# Self-dilution of a drifting ion cloud

## Statement

Positive ions of charge $q$ drift along $x$ through a film of uniform permittivity $\varepsilon$ between parallel plane electrodes. Their velocity is $v=\mu E$ with constant mobility $\mu>0$. Diffusion, trapping and countercharge in the film are excluded, and all quantities depend on $x$ and $t$ alone. Then the density $n(t)$ met by an observer travelling with any chosen ion obeys, until that ion reaches an electrode,

$$\frac{1}{n(t)}=\frac{1}{n(0)}+\frac{q\mu t}{\varepsilon}.$$

Neither the applied voltage $V$ nor the electrode spacing $d$ enters. With the dilution time $\tau=\varepsilon/(q\mu n(0))$ and $s=t/\tau$, the law reads

$$n(t)=\frac{n(0)}{1+s}.$$

## Question

A cloud of Cu⁺ ions, $q=e$, drifts in a model polymer dielectric. The film has an assumed relative permittivity of 2.6 and an assumed ion mobility of 10⁻¹² cm²/(V s). The cloud starts as a uniform slab with these data:

- density $n_0$ = 10¹⁷ cm⁻³
- width $w_0$ = 20 nm
- centre $c_0$ = 40 nm from the electrode at $x=0$
- spacing $d$ = 200 nm
- voltage $V$ = 10 V, driving the ions towards $x=d$

How does the density after 10 s respond when one of the quantities $V$, $d$, $\mu$, $\varepsilon$ or $n_0$ is doubled and the others, including $w_0$ and $c_0$, are kept?

## Prediction by reasoning

Dilution comes from the difference in velocity between neighbouring ions, and hence from the difference in field between them. By Gauss's law that difference is set by the ionic charge lying between them.

- **Voltage doubled: no change.** The electrode charges add the same field at every ion. The cloud travels differently but spreads at the same rate.
- **Spacing doubled: no change.** This too alters only the part of the field that is common to all ions.
- **Mobility doubled: lower density.** The same field differences produce twice the separation speed. The density falls by a factor between 1 and 2, because the initial term $1/n_0$ is not doubled.
- **Permittivity doubled: higher density.** The field differences are halved. The density rises by a factor between 1 and 2.
- **Initial density doubled: higher density, but less than doubled.** The term $1/n_0$ is halved, while the added term $q\mu t/\varepsilon$ stays.

## Calculation

The reference film has $\tau$ = 14.4 s, so $s$ = 0.696 at the chosen time. Putting the doubled quantity into the law gives the ratio of the new density to the reference density:

$$\frac{n_{2\mu}}{n}=\frac{1+s}{1+2s},\qquad
\frac{n_{2\varepsilon}}{n}=\frac{1+s}{1+s/2},\qquad
\frac{n_{2n_0}}{n}=\frac{2(1+s)}{1+2s}.$$

| Change | Density after 10 s (cm⁻³) | Ratio to reference | Leading edge at (nm) |
|---|---|---|---|
| None | 5.90 × 10¹⁶ | 1 | 104 |
| $V$ doubled | 5.90 × 10¹⁶ | 1 | 156 |
| $d$ doubled | 5.90 × 10¹⁶ | 1 | 76.7 |
| $\mu$ doubled | 4.18 × 10¹⁶ | 0.709 | 162 |
| $\varepsilon$ doubled | 7.42 × 10¹⁶ | 1.26 | 102 |
| $n_0$ doubled | 8.36 × 10¹⁶ | 1.42 | 109 |

The last column follows from the slab motion derived below. In each row the leading edge lies short of the far electrode, so the law applies to the whole cloud. These values belong to the model film with its assumed parameters.

Putting the doubled quantity into the law also gives the density at every earlier time, plotted here up to 10 s for reference values of 10¹⁷ cm⁻³ for $n_0$, 2.6 for the relative permittivity and 10⁻¹² cm²/(V s) for $\mu$. The curves for doubled $\mu$ and doubled $\varepsilon$ start together with the reference curve and separate from it, whereas the curve for doubled $n_0$ starts at twice the density and draws closer to it. Doubling $V$ or $d$ leaves the reference curve unchanged.

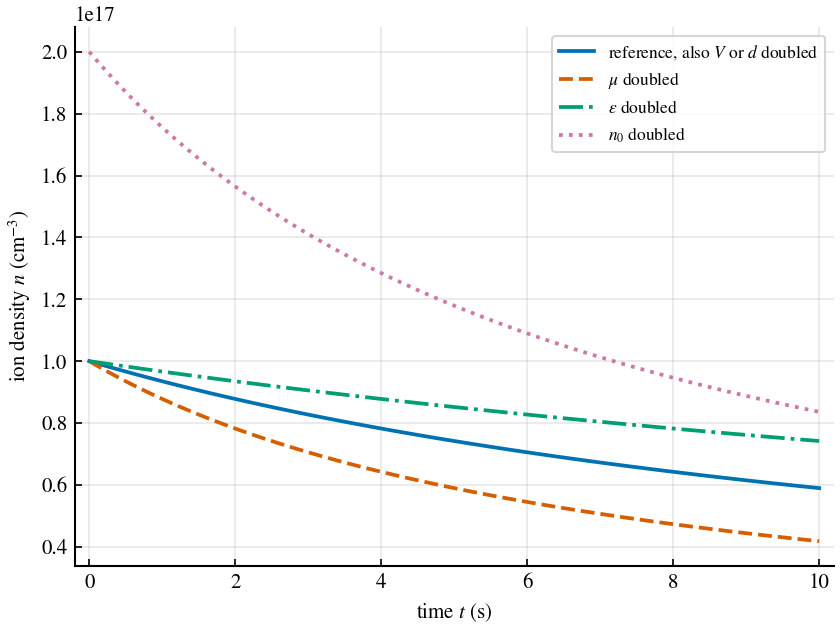

### The same change judged at a fixed place

Let the voltage be doubled again, but let the density be read when the centre of the cloud reaches the midplane $x=d/2$. A higher voltage brings the cloud there sooner, so less time has passed for dilution, and the density read there must be higher.

The arrival time derived below is 12.5 s at the reference voltage and 6.13 s at twice that voltage. The densities on arrival are 5.34 × 10¹⁶ cm⁻³ and 7.01 × 10¹⁶ cm⁻³, a rise by the factor 1.31. The voltage acts here through the arrival time; the density at a given time remains independent of it.

## Proof of the law

Take two planes that move with the ions at $x_1(t)<x_2(t)$, and let $N$ be the number of ions per unit area between them. Without diffusion, trapping or a source between the planes, $N$ is constant as long as the ions keep their order. Gauss's law gives

$$E(x_2,t)-E(x_1,t)=\frac{qN}{\varepsilon}.$$

Multiplication by $\mu$ turns this into the rate at which the gap $\delta=x_2-x_1$ grows:

$$\frac{d\delta}{dt}=\frac{q\mu N}{\varepsilon},\qquad
\delta(t)=\delta(0)+\frac{q\mu N t}{\varepsilon}.$$

The gap does not shrink, so the order is indeed kept. Division by $N$ gives

$$\frac{\delta(t)}{N}=\frac{\delta(0)}{N}+\frac{q\mu t}{\varepsilon}.$$

Now let the second plane approach the first at $t=0$. Then $\delta/N$ tends to $1/n$ at the chosen ion, both initially and at time $t$, and the law follows. The initial density need not be uniform. The voltage may even vary in time, since it cancelled in the field difference.

The equivalent differential form, taken along the path of the ion, is

$$\frac{dn}{dt}=-\frac{q\mu}{\varepsilon}\,n^2.$$

## Motion of the slab

In a uniform slab every ion starts with the same density, so the slab stays uniform. Its charge per area is $\sigma=qn_0w_0$, and its width is $w=w_0(1+s)$. Let $E_0$ be the field behind the slab. The field rises linearly across the slab to $E_0+\sigma/\varepsilon$ and keeps that value up to $x=d$. With the centre at $c$, the voltage is

$$V=\int_0^d E\,dx=E_0d+\frac{\sigma}{\varepsilon}(d-c).$$

The centre moves with the mean of the two edge velocities, $\mu(E_0+\sigma/2\varepsilon)$. Eliminating $E_0$ gives

$$\frac{dc}{dt}=\mu\left[\frac{V}{d}+\frac{\sigma}{\varepsilon}\left(\frac{c}{d}-\frac12\right)\right].$$

Define the length $\ell=\varepsilon V/\sigma$. Since $\mu\sigma/\varepsilon=w_0/\tau$, the solution is

$$c(t)=\frac d2+\left(c_0-\frac d2+\ell\right)\exp\!\left(\frac{w_0t}{d\,\tau}\right)-\ell .$$

The leading edge lies at $c+w/2$. The voltage equation also shows that $E_0>V/d-\sigma/\varepsilon$ for $c>0$, which is positive when $\ell>d$. This inequality holds in every row of the table. All ions therefore move forward, and the leading edge at the final time is the farthest point reached by the cloud.

Setting $c=d/2$ gives the arrival time at the midplane,

$$t_{\mathrm m}=\tau\,\frac{d}{w_0}\,\ln\frac{\ell}{\ell+c_0-d/2}.$$

For $c_0<d/2$ and $\ell>d/2-c_0$, a larger $V$ increases $\ell$ and brings the logarithm closer to zero. This confirms the earlier arrival and the higher density at the midplane.